\textbf{Question.} An H$^+$ ion passes an atom of a $\langle111\rangle$ row in a model bcc metal at 300 K. How does the probability of an impact parameter below $b=$ 1 pm respond when I heat the crystal to 600 K, move the ion off the row, or replace H$^+$ by D$^+$?

\textbf{Premises.} The path is straight and parallel to the row, at distance $d$ from the static row. The ion meets the atom frozen in its thermal displacement, and the displacement is independent of the ion. Each atom sits in an isotropic classical harmonic well of assumed spring constant $K=$ 160 N/m, so each displacement component is Gaussian with variance
\begin{equation}
u^2=\frac{k_{\mathrm B}T}{K}.
\end{equation}
This gives $u=$ 5.09 pm at 300 K and 7.20 pm at 600 K.

\textbf{The distribution.} I put the ion at the origin of the transverse plane and the atom at polar coordinates $(p,\phi)$, with $\phi$ measured from the direction pointing away from the row. The atom's squared displacement from its static site is then $p^2+d^2+2pd\cos\phi$. Integrating the two-dimensional Gaussian over $\phi$, with area element $p\,dp\,d\phi$, gives
\begin{equation}
\begin{aligned}
f(p)&=\frac{p}{2\pi u^2}\int_0^{2\pi}e^{-(p^2+d^2+2pd\cos\phi)/2u^2}\,d\phi\\
&=\frac{p}{u^2}\,e^{-(p^2+d^2)/2u^2}\,I_0\!\left(\frac{pd}{u^2}\right),
\end{aligned}
\end{equation}
where $I_0$ is the modified Bessel function. The probability I want is
\begin{equation}
P(b)=\int_0^b f(p)\,dp,\qquad P(b)\big|_{d=0}=1-e^{-b^2/2u^2}.
\end{equation}

\textbf{Reasoning first.} $P$ is the Gaussian weight inside a disc of radius $b$ centred on the ion. As $b\to0$, the weight becomes disc area times local density:
\begin{equation}
P\simeq\frac{b^2}{2u^2}\,e^{-d^2/2u^2}.
\end{equation}
I write $u_1$ for the value at 300 K. Doubling $T$ doubles $u^2$.

\begin{enumerate}
\item Heating with $d=0$: the peak of the density drops, so $P$ falls by a factor $1/2$.
\item Moving from $d=0$ to $d=$ 15 pm at 300 K: the disc leaves the peak, so $P$ falls by the factor $e^{-d^2/2u_1^2}$.
\item Heating with $d=$ 15 pm held fixed: the peak drops but the tail fills. The two effects combine into
\begin{equation}
\frac{P(2T)}{P(T)}\simeq\frac12\,e^{d^2/4u_1^2}.
\end{equation}
This exceeds 1 when $d>2u_1\sqrt{\ln2}=$ 8.47 pm. My ion is beyond that distance, so I predict a rise.
\item Replacing H$^+$ by D$^+$ at the same $d$ and $T$: $f$ contains no ion mass, so the factor is 1.
\end{enumerate}

\textbf{Then the calculation.} I keep $b$ finite and integrate $f$ numerically, with $p=uq$. The starting probability on the row is 1.91 \%. Each factor below is the new $P$ divided by the old.

\begin{center}
\begin{tabular}{lcc}
Change & Small-$b$ estimate & Finite $b$ \\ \hline
1. Heat, on the row & $1/2$ & 0.502 \\
2. Move off the row & 0.0130 & 0.0135 \\
3. Heat, off the row & 4.39 & 4.28 \\
4. H$^+$ to D$^+$ & 1 & 1
\end{tabular}
\end{center}

All the predicted signs hold. The same heating lowers the probability of a close encounter for the ion on the row and raises it for the ion at 15 pm, because thermal motion carries atoms from the centre of the distribution into its tail.

The distance $d$ from the static row is varied in the figure, which shows the finite-$b$ probability $P(b)$ at 300 K and 600 K, with $b=$ 1 pm and $K=$ 160 N/m held fixed. The curves cross close to the small-$b$ estimate $d=2u_1\sqrt{\ln2}=$ 8.47 pm, marked by the vertical line: heating lowers $P$ on the near side of the crossing and raises it on the far side.

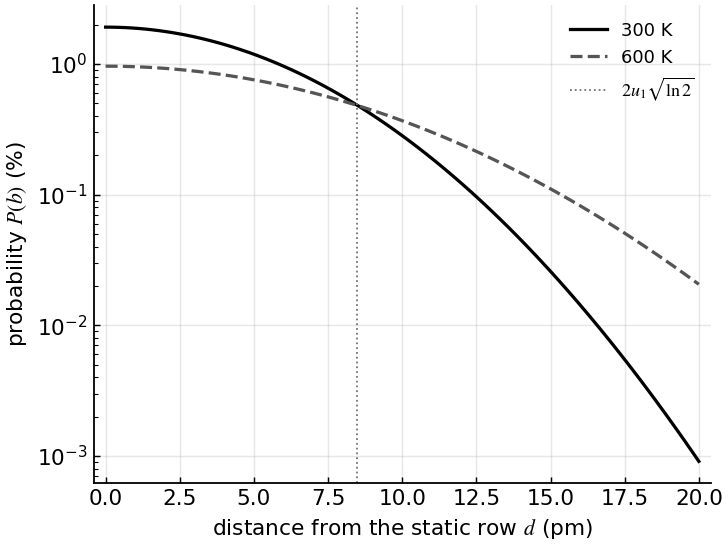

